# When is $|\Delta H_f|/n$ good enough?

You want the range of the chemical potential of B in which a compound is stable. The simple formula gives its width as $|\Delta H_f|/n$: the formation enthalpy per formula unit, divided by the number $n$ of B atoms in it. For our model compound AB₂, static and at zero temperature and pressure, that is $3.6/2 = 1.8$ eV. The formula knows only the two elements, so let's add one rival compound at a time and vary its formation enthalpy.

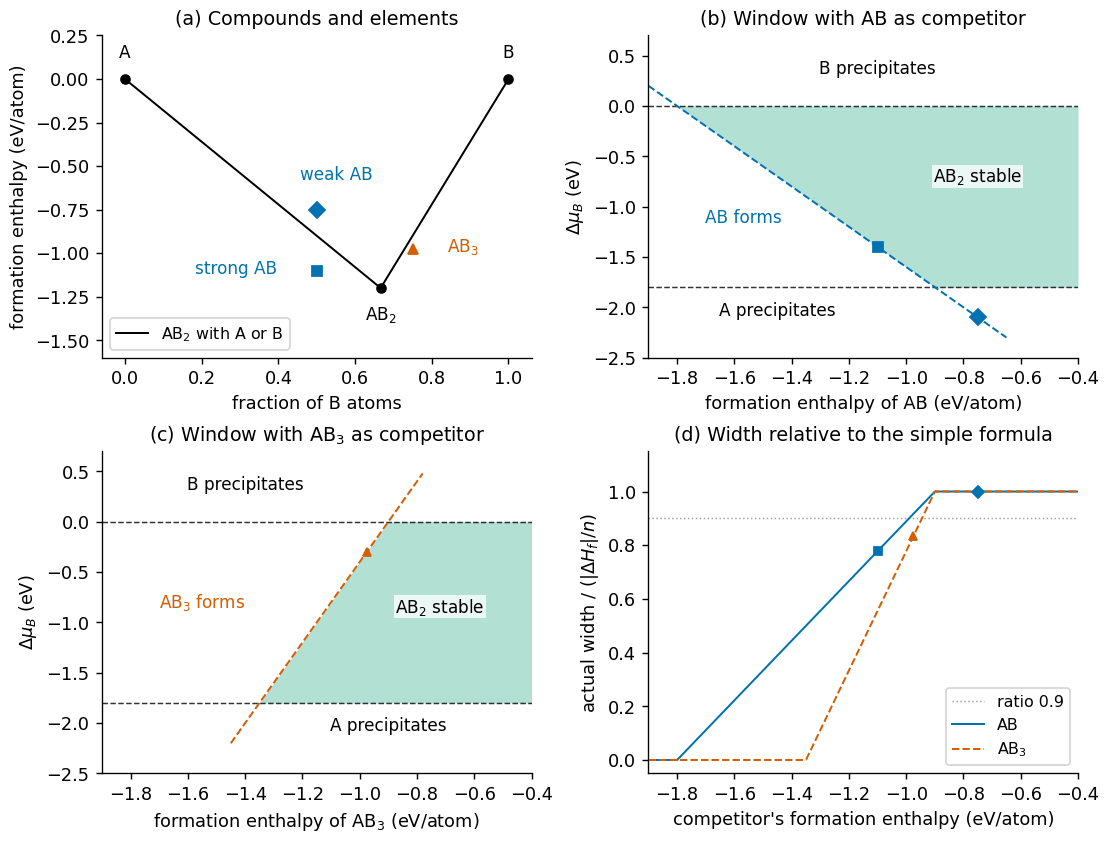

Start at the bottom right, panel (d). Where the curves run flat at 1, the formula is exact. Follow them to the left and read off where they bend down: both leave at the same corner.

Now take that energy up to panel (a). Find the black line at a B fraction of 0.5, then at 0.75. It has the same height at both places, and that height is your corner. The black line is the energy of AB₂ mixed with a leftover element. A rival above it, like the blue diamond, would decompose into that mixture, so it takes nothing from the window. The shared corner is a coincidence of these two compositions; the rule is the line.

Below the line, the rivals differ. Compare the slopes of the dashed boundaries in (b) and (c): the one for AB₃ is twice as steep. AB₃ differs from AB₂ by a single B atom, but its formula unit has four atoms. Lower its enthalpy by 0.01 eV per atom, and the whole 0.04 eV falls on the chemical potential of that one B. AB also differs by one B, but has only two atoms to count.

That gives us the range. Suppose you can accept losing a tenth of the predicted width, 0.18 eV. Then the rival may lie below the black line by at most

$$\text{AB: } \frac{0.18}{2} = 0.09\ \text{eV/atom}, \qquad \text{AB}_3\text{: } \frac{0.18}{4} = 0.045\ \text{eV/atom}.$$

Check it on the dotted line in (d): the orange curve crosses it at half the blue curve's distance from the corner. The square and the triangle are both already beneath it.

What if both of those rivals exist? AB cuts the window from below, AB₃ from above, so the losses add. Take the height of the square in (b) and of the triangle in (c). The gap between them is what remains: 1.1 eV, about 60% of the formula's value.

So before you trust the formula, place every known rival in a plot like (a). If all lie on or above the black line, use it as it stands. If one lies below, multiply its depth by two for AB or by four for AB₃, and you have the width you lose, until no window is left.